\section{The index, three ways}

A two-dimensional semiconductor channel is described by a Bloch Hamiltonian $H(k_x,k_y)$, a finite Hermitian matrix that is smooth and $2\pi$-periodic in both momenta, with the lattice constants set to 1. Time reversal is an antiunitary operator $\Theta$, independent of $k$, with
\begin{equation}
\Theta^2=-1,\qquad \Theta H(k)\Theta^{-1}=H(-k).
\end{equation}
An energy gap separates $2n$ occupied states from the empty ones at every $k$. The task is to decide, from the occupied states alone, which of two topological classes the channel belongs to.

Collect an orthonormal set of occupied states as the columns of a frame $E(k)$. The traced Berry connection and curvature are
\begin{equation}
A_i=i\,\mathrm{tr}\,E^\dagger\partial_iE,\qquad F=\partial_xA_y-\partial_yA_x .
\end{equation}
The half zone $\tau$ is $-\pi\le k_x\le\pi$, $0\le k_y\le\pi$, with its boundary traversed counterclockwise. Its two vertical edges are the same line and cancel, so with $P(k_y)=\int_{-\pi}^{\pi}A_x\,dk_x$ the boundary integral is $P(0)-P(\pi)$.

The loops $k_y=0$ and $k_y=\pi$ are mapped to themselves by $k\to-k$. On them the frame is periodic and obeys the time-reversal constraint
\begin{equation}
\Theta E(k_x)=E(-k_x)J,\label{con}
\end{equation}
where $J$ is block diagonal with $n$ blocks $\left(\begin{array}{cc}0&1\\-1&0\end{array}\right)$. The result to be derived is
\begin{equation}
\nu=\frac1{2\pi}\Big[\oint_{\partial\tau}A-\int_\tau F\,d^2k\Big]\equiv C\equiv N \pmod 2 .\label{res}
\end{equation}

Here $C$ is the capped Chern number. Each end loop of the half zone is closed by a cap: a family of gapped loops $h(k_x,\lambda)$ that obey $\Theta h(k_x,\lambda)\Theta^{-1}=h(-k_x,\lambda)$ and end at a matrix independent of $k_x$. Half zone and caps form a closed surface, and $C$ is $1/2\pi$ times the integral of $F$ over it.

$N$ counts crossings in the Wilson-loop spectrum. Parallel transport carries an occupied state along $k_x$ so that its derivative has no occupied component. Transport once around the zone at fixed $k_y$ is a unitary map $W(k_y)$ with eigenvalues $e^{i\theta_j}$. $N$ is the number of times these eigenvalues pass $e^{i\theta_*}$ as $k_y$ runs from 0 to $\pi$. The reference $\theta_*$ may be any angle that is not a phase at either end and that every branch crosses with nonzero slope.

\section{Three facts used by both routes}

\textbf{Determinant flow.} Write a transported state as $Ec$. The transport condition gives $\partial_xc=i\,a\,c$ with $a=iE^\dagger\partial_xE$, so $\det W=e^{iP}$ in any periodic frame. A cylinder can be shrunk to a circle, and complex vector bundles over a circle are trivial, so a frame exists that is smooth on all of $\tau$ and periodic in $k_x$. In it
\begin{equation}
\frac{dP}{dk_y}=\int_{-\pi}^{\pi}(\partial_xA_y-F)\,dk_x=-\int_{-\pi}^{\pi}F\,dk_x .\label{flow}
\end{equation}
The same formula holds on a cap, with $\lambda$ in place of $k_y$.

\textbf{The boundary term is defined modulo $4\pi$.} Let $E'=Eg$ be a second frame that obeys (\ref{con}). Then $g(-k_x)J=Jg^*(k_x)$, hence $\det g(-k_x)=[\det g(k_x)]^*$. At $k_x=0$ and $\pi$ this becomes $gJg^T=J$, and the Pfaffian of both sides gives $\det g=1$. The phase of $\det g$ therefore changes by a multiple $2\pi w$ from 0 to $\pi$, and by the same amount from $-\pi$ to 0. The total winding is $2w$, so $P$ changes by a multiple of $4\pi$ and $\nu$ by an even integer.

\textbf{Caps exist.} Replace $H$ by the projector on its occupied states, which leaves $F$ and $W$ unchanged. A time-reversal-symmetric loop is fixed by its half $0\le k_x\le\pi$, whose two end projectors commute with $\Theta$. Projectors of fixed rank form a simply connected set, and those that commute with $\Theta$ form a connected subset. The half path can thus be deformed, with fixed ends, into a path inside the subset, and then be drawn back along that path to a point. Reflecting every stage with $\Theta$ gives the cap, which can be taken piecewise smooth.

\section{Route 1: follow the Wilson phases}

\textbf{Step 1: phases pair up on symmetric loops.} Take $k_x=0$ as base point and let $T(k_x)$ be the transport from 0 to $k_x$. Since $\Theta$ maps occupied states at $k_x$ to occupied states at $-k_x$, it satisfies $\Theta T(k_x)=T(-k_x)\Theta$. Once around the loop this reads $\Theta W=W^{-1}\Theta$. If $W\psi=e^{i\theta}\psi$, then
\begin{equation}
W^{-1}\Theta\psi=\Theta W\psi=e^{-i\theta}\Theta\psi ,
\end{equation}
so $\Theta\psi$ has the eigenvalue $e^{i\theta}$ too. Because $\Theta^2=-1$, the states $\psi$ and $\Theta\psi$ are orthogonal. The $2n$ eigenvalues therefore form $n$ equal pairs, with phases $\theta_\alpha$.

\textbf{Step 2: build a constrained frame from the pairs.} For each pair set
\begin{equation}
u_{2}(k_x)=e^{-i\theta_\alpha k_x/2\pi}T(k_x)\psi,\qquad
u_{1}(k_x)=e^{-i\theta_\alpha k_x/2\pi}T(k_x)\Theta\psi .
\end{equation}
The exponential cancels the eigenvalue picked up around the loop, so both states are periodic. Moving $\Theta$ through the transport gives $u_1(-k_x)=\Theta u_2(k_x)$ and $\Theta u_1(k_x)=-u_2(-k_x)$, which is (\ref{con}). Each state contributes $\theta_\alpha/2\pi$ to $A_x$, hence
\begin{equation}
P=2\sum_{\alpha=1}^{n}\theta_\alpha \pmod{4\pi}.\label{pair}
\end{equation}
A shift of one $\theta_\alpha$ by $2\pi$ changes the right side by $4\pi$, in agreement with the ambiguity found above.

\textbf{Step 3: count.} Let $\theta_j(k_y)$ be continuous branches of the phases on $0\le k_y\le\pi$. Equation (\ref{flow}) gives
\begin{equation}
\sum_{j=1}^{2n}\big[\theta_j(\pi)-\theta_j(0)\big]=-\int_\tau F\,d^2k .\label{sum}
\end{equation}
Choose all starting values in the window $(\theta_*,\theta_*+2\pi)$. Call the pair phases $a_\alpha$ at $k_y=0$ and $b_\alpha$ at $k_y=\pi$, both taken in this window. Then $\sum_j\theta_j(0)=2\sum_\alpha a_\alpha$. Each branch ends at one of the $b_\alpha$ plus $2\pi m_j$, where the integer $m_j$ is the net number of upward passages of branch $j$ through $\theta_*$ and its copies $2\pi$ apart. Hence
\begin{equation}
\sum_j\theta_j(\pi)=2\sum_\alpha b_\alpha+2\pi\sum_jm_j .
\end{equation}
Insert (\ref{pair}) and (\ref{sum}) in the definition of $\nu$:
\begin{equation}
\nu\equiv\frac1{2\pi}\Big[2\sum_\alpha a_\alpha-2\sum_\alpha b_\alpha+\sum_j\theta_j(\pi)-\sum_j\theta_j(0)\Big]=\sum_jm_j .
\end{equation}
An upward and a downward passage cancel in $m_j$ and add 2 to $N$, so $\sum_jm_j\equiv N$. The left side does not contain $\theta_*$, which proves that the parity is the same for every allowed reference.

\textbf{Step 4: attach the caps.} Continue the branches over both caps. At the outer ends $H$ does not depend on $k_x$, so $W=1$ and all phases are multiples of $2\pi$. Apply (\ref{flow}) to the whole surface: the phase sum changes by $-2\pi C$. For a reference that is also not a multiple of $2\pi$, the net number of passages is therefore $-C$. Every loop of a cap is time-reversal symmetric, so Step 1 applies at each $\lambda$ and the eigenvalues there move in equal pairs. The caps contribute an even number of passages, which leaves $C\equiv N$ and completes (\ref{res}).

\section{Route 2: a Pfaffian sign and a real function}

This route turns each of the three numbers into a sign.

\textbf{Step 1: a square root of $\det W$.} On a time-reversal-symmetric loop pick frames $E_0$ at $k_x=0$ and $E_\pi$ at $k_x=\pi$ with $\Theta E_0=E_0J$ and $\Theta E_\pi=E_\pi J$. Let the unitary matrix $M$ describe transport over half the loop, $TE_0=E_\pi M$. Transport from 0 to $-\pi$ is $\Theta T\Theta^{-1}$, and its matrix is $JM^*J^{-1}$. The full loop from $-\pi$ to $\pi$ is then
\begin{equation}
W=M\,(JM^*J^{-1})^{-1}=MJM^TJ^{-1}.\label{w}
\end{equation}
Define $\rho=\det M$. A change of either end frame has determinant 1, so $\rho$ depends on the loop alone, and (\ref{w}) gives $\rho^2=\det W$.

The phase of $\rho$ is half of the loop integral $P$ in a constrained frame. Such a frame is obtained by joining $E_0$ to $E_\pi$ smoothly over $0\le k_x\le\pi$ and reflecting with (\ref{con}). For a state $u'(k_x)=\Theta u(-k_x)$, antiunitarity gives
\begin{equation}
i\langle u'|\partial_xu'\rangle(k_x)=i\langle u|\partial_xu\rangle(-k_x),
\end{equation}
so $A_x$ is even in $k_x$ and
\begin{equation}
e^{iP/2}=\exp\Big(i\int_0^{\pi}A_x\,dk_x\Big)=\det M=\rho .
\end{equation}
With $\rho_0$ and $\rho_\pi$ for the loops $k_y=0$ and $\pi$, the half-zone index becomes a sign:
\begin{equation}
(-1)^\nu=\frac{\rho_0}{\rho_\pi}\exp\Big(-\frac i2\int_\tau F\,d^2k\Big).\label{sgn}
\end{equation}
The square of the right side is 1 because $\det W$ flows according to (\ref{flow}).

\textbf{Step 2: attach the caps.} On a cap $\rho$ is defined for every $\lambda$ and varies continuously. At the outer end $M=1$ in equal frames, so $\rho=1$ there. Since $\rho^2=\det W$, equation (\ref{flow}) makes $\rho$ change by the factor $\exp(-\frac i2\int F)$ across any part of a cap. The first cap thus contributes $\rho_0$ and the second $1/\rho_\pi$:
\begin{equation}
(-1)^C=\exp\Big(-\frac i2\int_{\mathrm{closed}}F\Big)=\rho_0\exp\Big(-\frac i2\int_\tau F\,d^2k\Big)\frac1{\rho_\pi}=(-1)^\nu .
\end{equation}

\textbf{Step 3: a real function that vanishes at the crossings.} Put $z=e^{i\theta_*}$ and let $r(k_y)$ be the continuous square root of $\det W(k_y)$ that starts at $r(0)=\rho_0$. By (\ref{flow}), $r(\pi)=\rho_0\exp(-\frac i2\int_\tau F\,d^2k)$. Define
\begin{equation}
R(k_y)=\frac{\det(z-W)}{(-z)^n\,r}.
\end{equation}
Unitarity gives $z^*-W^{-1}=-z^*W^{-1}(z-W)$, so $[\det(z-W)]^*=z^{-2n}r^{-2}\det(z-W)$ and $R^*=R$. The real function $R$ vanishes when an eigenvalue equals $z$. It changes sign once for each passage, because each passage has nonzero slope. Therefore $(-1)^N$ is the sign of $R(\pi)/R(0)$.

The end signs follow from (\ref{w}). The matrix $(z-W)J=zJ-MJM^T$ is antisymmetric, and
\begin{equation}
\det(z-W)=q(z)^2,\qquad q(z)=\frac{\mathrm{Pf}(zJ-MJM^T)}{\mathrm{Pf}\,J}.
\end{equation}
The polynomial $q$ has leading term $z^n$ and $q(0)=(-1)^n\rho$. Its roots $w_\alpha=e^{i\theta_\alpha}$ thus have the product $\rho$, and
\begin{equation}
\frac{q(z)^2}{(-z)^n\rho}=\prod_{\alpha=1}^n\frac{(z-w_\alpha)^2}{-zw_\alpha}=\prod_{\alpha=1}^n4\sin^2\frac{\theta_*-\theta_\alpha}2>0 .
\end{equation}
At $k_y=0$ this is $R(0)$, which is positive. At $k_y=\pi$ it is $R(\pi)\,r(\pi)/\rho_\pi$. Hence
\begin{equation}
(-1)^N=\frac{r(\pi)}{\rho_\pi}=\frac{\rho_0}{\rho_\pi}\exp\Big(-\frac i2\int_\tau F\,d^2k\Big)=(-1)^\nu ,
\end{equation}
where the sign $r(\pi)/\rho_\pi$ equals its own inverse. This completes (\ref{res}) a second time.

Equation (\ref{sgn}) has a practical consequence. Its right side varies continuously with $H$ and takes the values $\pm1$, so $\nu$ modulo 2 stays fixed while time reversal holds and the gap stays open.

\section{What each route assumes}

Both routes assume a finite, smooth, periodic $H(k)$, a gap at every $k$, and a $k$-independent $\Theta$ with $\Theta^2=-1$. Both use the determinant flow, the existence of caps and the identity $\mathrm{Pf}(MJM^T)=\det M\,\mathrm{Pf}\,J$, which fixes the boundary term modulo $4\pi$. Neither uses inversion symmetry or conservation of spin.

Route 1 further uses continuous branches of the Wilson phases and the spectral decomposition of $W$ on symmetric loops. Its count $\sum_jm_j$ needs continuity of the branches; nonzero slopes make the number of passages $N$ finite.

Route 2 further uses the identity $(\mathrm{Pf}\,X)^2=\det X$ for antisymmetric $X$. Nonzero slopes ensure that each passage reverses the sign of $R$.

\section{Worked example: a strained model channel}

Take a model channel with two orbitals (Pauli matrices $\tau$) and spin (Pauli matrices $\sigma$), on a square lattice and with the lower two bands filled:
\begin{equation}
H=t\sin k_x\,\tau_x\sigma_z+(t\sin k_y+c\,\sigma_z)\tau_y+\big[m+b(2-\cos k_x-\cos k_y)\big]\tau_z .
\end{equation}
Time reversal is $\Theta=i\sigma_yK$, with $K$ complex conjugation. Uniaxial strain $\varepsilon$ shifts the mass as $m=m_r-\Xi\varepsilon$. The assumed parameters are $t=$ 0.3 eV, $b=$ 0.3 eV, $c=$ 0.06 eV, $m_r=$ 0.05 eV and $\Xi=$ 10 eV. All numbers below are results of this model.

\textbf{Where the gap closes.} Each spin block has the form $d\cdot\tau$, with energies $\pm|d|$. The spin-up gap closes when $\sin k_x=0$, $\sin k_y=-c/t$ and the $\tau_z$ coefficient vanishes; the spin-down gap closes at the opposite momentum. With $s=\sqrt{1-c^2/t^2}$ this happens at $m=-b(1\mp s)$ and $m=-b(3\mp s)$. As strain grows from zero, the first closing is at
\begin{equation}
\varepsilon_c=\frac{m_r+b(1-s)}{\Xi},
\end{equation}
which is 0.561 \%. The next is at 6.44 \%.

\textbf{Wilson phases.} Project the lower state of $\tau_y$ onto the lower band of a block and normalise. The result is a frame with
\begin{equation}
A_x=\frac{d_z\partial_xd_x-d_x\partial_xd_z}{2|d|(|d|+d_y)},\qquad F=\frac{d\cdot(\partial_xd\times\partial_yd)}{2|d|^3}.
\end{equation}
It is smooth on the half zone for both spins at zero strain and at $\varepsilon=$ 2 \%, since $|d|+d_y$ does not vanish there. Integrating $A_x$ over $k_x$ at $\varepsilon=$ 2 \% gives the phases in radians:

\begin{center}
\begin{tabular}{lrr}
$k_y$ & spin up & spin down\\
\hline
$0$ & −2.39 & 3.89\\
$\pi/2$ & −0.289 & 0.322\\
$\pi$ & −0.0241 & −0.0241
\end{tabular}
\end{center}

At $k_y=0$ the two phases differ by $2\pi$, and at $k_y=\pi$ they coincide, as the pairing demands.

\textbf{Half-zone formula.} The curvature integral is 1.55. With $P(0)$ and $P(\pi)$ equal to twice the spin-up phases, the bracket in (\ref{res}) divided by $2\pi$ is $-1$, so $\nu=1$. The same calculation at zero strain gives 0.

\textbf{Crossings.} For $\theta_*=\pi/2$ the net count $\sum_jm_j$ is $-1$. For $\theta_*=-\pi/2$ it is $+1$. The count depends on the reference, while its parity does not.

The spin-down phase falls through $\pi/2$ once, while the spin-up phase rises through $-\pi/2$ once. The plot shows both Wilson phases across the half zone at $\varepsilon=$ 2 \%, with the other model parameters as given above, and the two references as horizontal lines.

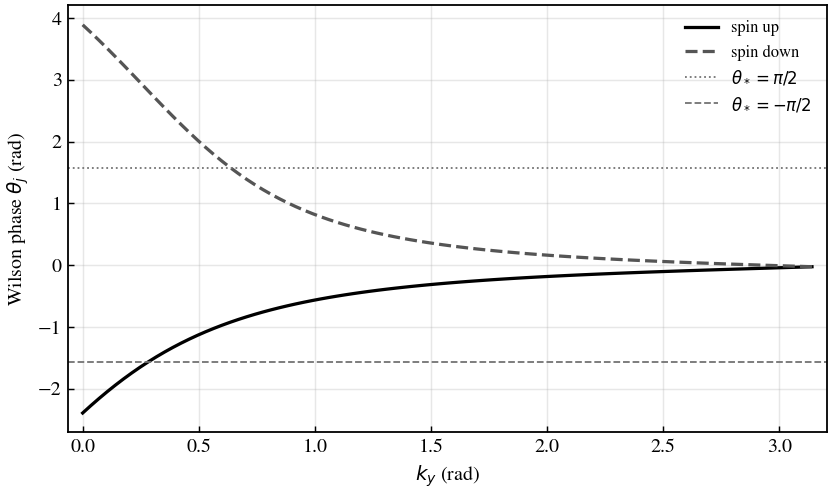

\textbf{Caps.} Close each end loop through the spin-up vectors
\begin{equation}
d/t=\big(\lambda\sin k_x,\;c/t+1-\lambda,\;\lambda d_z/t\big),\qquad 0\le\lambda\le1 ,
\end{equation}
with $d_z$ taken on that loop. Their second component is positive, so no gap closes. Time reversal fixes the spin-down vectors as the same ones rotated by $\pi$ about the $z$ axis, which doubles the curvature of each cap. The integral over half zone and caps gives $C=1$.

The three methods agree. Since the gap stays open between the two closings, the model channel has $\nu=1$ for every strain from 0.561 \% to 6.44 \%, ends excluded, and $\nu=0$ from zero strain up to the first closing.